# How a tilted step edge responds: slope, rates and length

## The model edge

Consider a model step edge on the square lattice of a Cu(001) layer. Draw the edge as a chain of cell sides and turn the picture so that a cell diagonal points in the direction of advance. Measure lengths in half-diagonals of the cell. The edge then has heights $h_i$ at integer positions $i$, and each bond $\sigma_i=h_{i+1}-h_i$ is $+1$ (up) or $-1$ (down).

An atom joining at a local minimum adds one square cell and raises that height by 2. An atom leaving a local maximum lowers it by 2. The premises are:

- each local minimum fills at rate $p>0$, and each local maximum empties at rate $q>0$;
- no other moves occur;
- the mean slope $s$, the average of $\sigma_i$, is set from outside, with $-1<s<1$.

The starting slope is $s=$ 0.8. The rates are assumed: $p=$ 5 s⁻¹ and $q=$ 3 s⁻¹. The velocity $v$ is the mean rate of rise of a height, in half-diagonals per second, taken along the height axis and not along the edge normal.

**Predict.** What does filling a minimum do to the two bonds beside it?

It turns (down, up) into (up, down). Emptying a maximum does the reverse. Both moves exchange two unequal neighbours, so the numbers of up and down bonds, and with them $s$, are conserved.

## The velocity law

Close the edge into a ring of $N\ge 3$ bonds, with the height offset $sN$ carried across the closure. It has $N_\pm=N(1\pm s)/2$ up and down bonds, both numbers being at least 1.

**Predict.** Does the growth favour some arrangements of these bonds over others?

Give all arrangements equal weight and compare the flows. Around the ring, (down, up) and (up, down) pairs alternate, so an arrangement has equally many of each, say $m$.

- *Leaving:* $m$ minima can fill and $m$ maxima can empty, with total rate $m(p+q)$.
- *Entering:* each (up, down) pair could have just been made by a filling, at rate $p$. Each (down, up) pair could have just been made by an emptying, at rate $q$. The total is again $m(p+q)$.

The flows balance, so equal weights are stationary. Exchanges of unequal neighbours connect all arrangements with the same $N_+$, so this stationary state is unique. The probability of a minimum at a given position follows by drawing two bonds without replacement:

$$P_{\min}=\frac{N_-}{N}\,\frac{N_+}{N-1}=\frac{1-s^2}{4}\,\frac{N}{N-1}.$$

Maxima have the same probability. Since each move changes a height by 2,

$$v_N=2(p-q)P_{\min}=\frac{(p-q)(1-s^2)}{2}\,\frac{N}{N-1}.$$

For $N\to\infty$ at fixed $s$, drawing without replacement becomes independent drawing for any finite group of bonds. The slopes are then independent, with probability $(1+s)/2$ for up, and

$$v=\frac{(p-q)(1-s^2)}{2}.$$

The starting edge, taken as infinitely long, advances at $v=$ 0.360 s⁻¹. Below, one condition changes at a time, and $v$ is compared after the new stationary state is reached.

## Change 1: a steeper tilt

The slope rises from 0.8 to 0.9.

**Predict.** Does the edge speed up or slow down, and by more or less than half?

*Reasoning.* A minimum needs one down bond and one up bond. The down fraction $(1-s)/2$ falls from 0.100 to 0.0500, which halves it. The up fraction rises from 0.900 to 0.950, which recovers a little. The velocity must therefore drop by less than half.

*Calculation.* The ratio of new to old velocity is

$$\frac{1-s_1^2}{1-s_0^2}=\frac{1-s_1}{1-s_0}\,\frac{1+s_1}{1+s_0},$$

which equals 0.528. The new velocity is 0.190 s⁻¹, a fall of 47.2 %.

**Predict.** Would the derivative at the starting slope overstate or understate this fall?

For a slope change $\Delta s$,

$$\Delta v=-(p-q)\left[s\,\Delta s+\frac{(\Delta s)^2}{2}\right].$$

The derivative supplies the first term alone and gives a fall of 44.4 %. With $p>q$ and $s,\Delta s>0$, the second term adds to the fall, so the derivative understates it.

## Change 2: the opposite tilt

The slope changes from 0.8 to −0.8.

**Predict.** Does the sign of $v$ change with the sign of $s$?

*Reasoning.* Reflecting the edge, $i\to-i$, reverses its tilt but maps minima onto minima and maxima onto maxima. Their rates stay as they were, so the velocity cannot change.

*Calculation.* The law contains $s^2$, hence $\Delta v=0$.

## Change 3: faster filling

The filling rate $p$ rises by 10 %, while $q$ and $s$ stay fixed.

**Predict.** Does $v$ rise by the same percentage?

*Reasoning.* The stationary arrangements do not depend on the rates, so the number of minima stays the same. The velocity follows the difference $p-q$. The whole increase in $p$ goes into this difference, which is smaller than $p$ itself. The percentage gain in $v$ must exceed that in $p$.

*Calculation.* For a fractional increase $g$ in $p$,

$$\frac{\Delta v}{v}=g\,\frac{p}{p-q}.$$

The amplification factor is 2.50, and the velocity rises by 25 %.

## Change 4: faster emptying

Return to the starting rates, then raise $q$ by 10 %.

**Predict.** Is the loss larger or smaller than the gain in Change 3?

*Reasoning.* The same percentage of a smaller rate is a smaller amount. The difference $p-q$ shrinks by less than it grew before.

*Calculation.*

$$\frac{\Delta v}{v}=-g\,\frac{q}{p-q},$$

a fall of 15 %.

If both rates rise by the fraction $g$, the two responses add to $g(p-q)/(p-q)=g$. The velocity then rises by 10 %, as it must when every process is sped up by one common factor.

**Predict.** How far must $q$ rise alone to stop the edge?

Growth stops at $q=p$, which needs a fractional increase $(p-q)/q$, here 66.7 %. Beyond it $v$ is negative and the edge retreats. Tilt cannot cause this reversal, because $1-s^2$ is positive for $-1<s<1$.

## Change 5: a short periodic edge

Replace the infinite edge by a ring of 10 bonds with the starting slope and rates. It has 9 up bonds and 1 down bond.

**Predict.** Does the short ring grow faster or slower?

*Reasoning.* Once the left bond of a pair is known to be down, all the up bonds remain among the other $N-1$ bonds. The right bond is therefore more likely to be up than in an independent draw. Minima are more frequent, and the ring grows faster.

*Calculation.* The factor $N/(N-1)$ gives a fractional gain of $1/(N-1)$, which is 11.1 %. A direct count confirms it: the single down bond makes one minimum and one maximum in the whole ring, so $v_N=2(p-q)/N=$ 0.400 s⁻¹.

## Responses side by side

| Single change from the starting state | New $v$ (s⁻¹) | Change in $v$ |
|---|---:|---:|
| Slope raised to 0.9 | 0.190 | −47.2 % |
| Slope reversed | 0.360 | 0 |
| $p$ raised by 10 % | 0.450 | +25 % |
| $q$ raised by 10 % | 0.306 | −15 % |
| Ring of 10 bonds | 0.400 | +11.1 % |

These values belong to the model with its assumed rates. The slope changes act through the number of sites where atoms can join or leave, the rate changes act through the net gain per pair of such sites, and the ring length acts through the correlation between neighbouring bonds.

The plot below shows $v$ against $s$ for the infinite edge at the starting rates, $p=$ 5 s⁻¹ and $q=$ 3 s⁻¹, and with either rate alone raised by 10 %. Each curve peaks at $s=0$, is symmetric under reversal of the tilt, and falls ever more steeply towards zero at $s=\pm1$. Changing a rate rescales the whole curve, while changing the slope moves the edge along it.

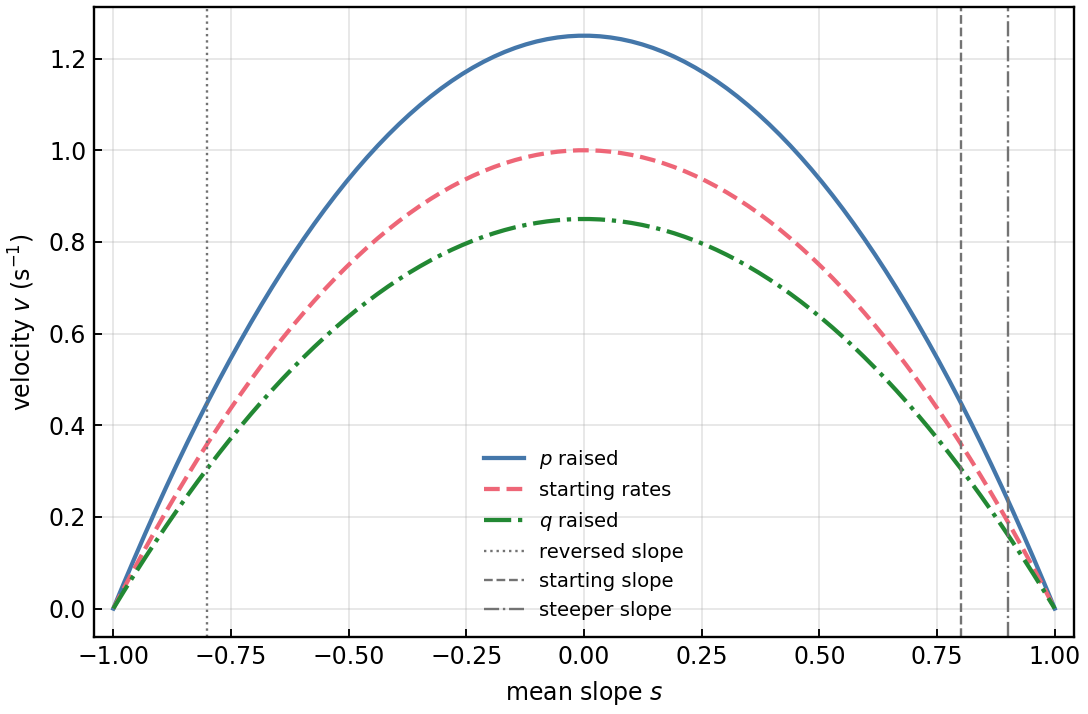

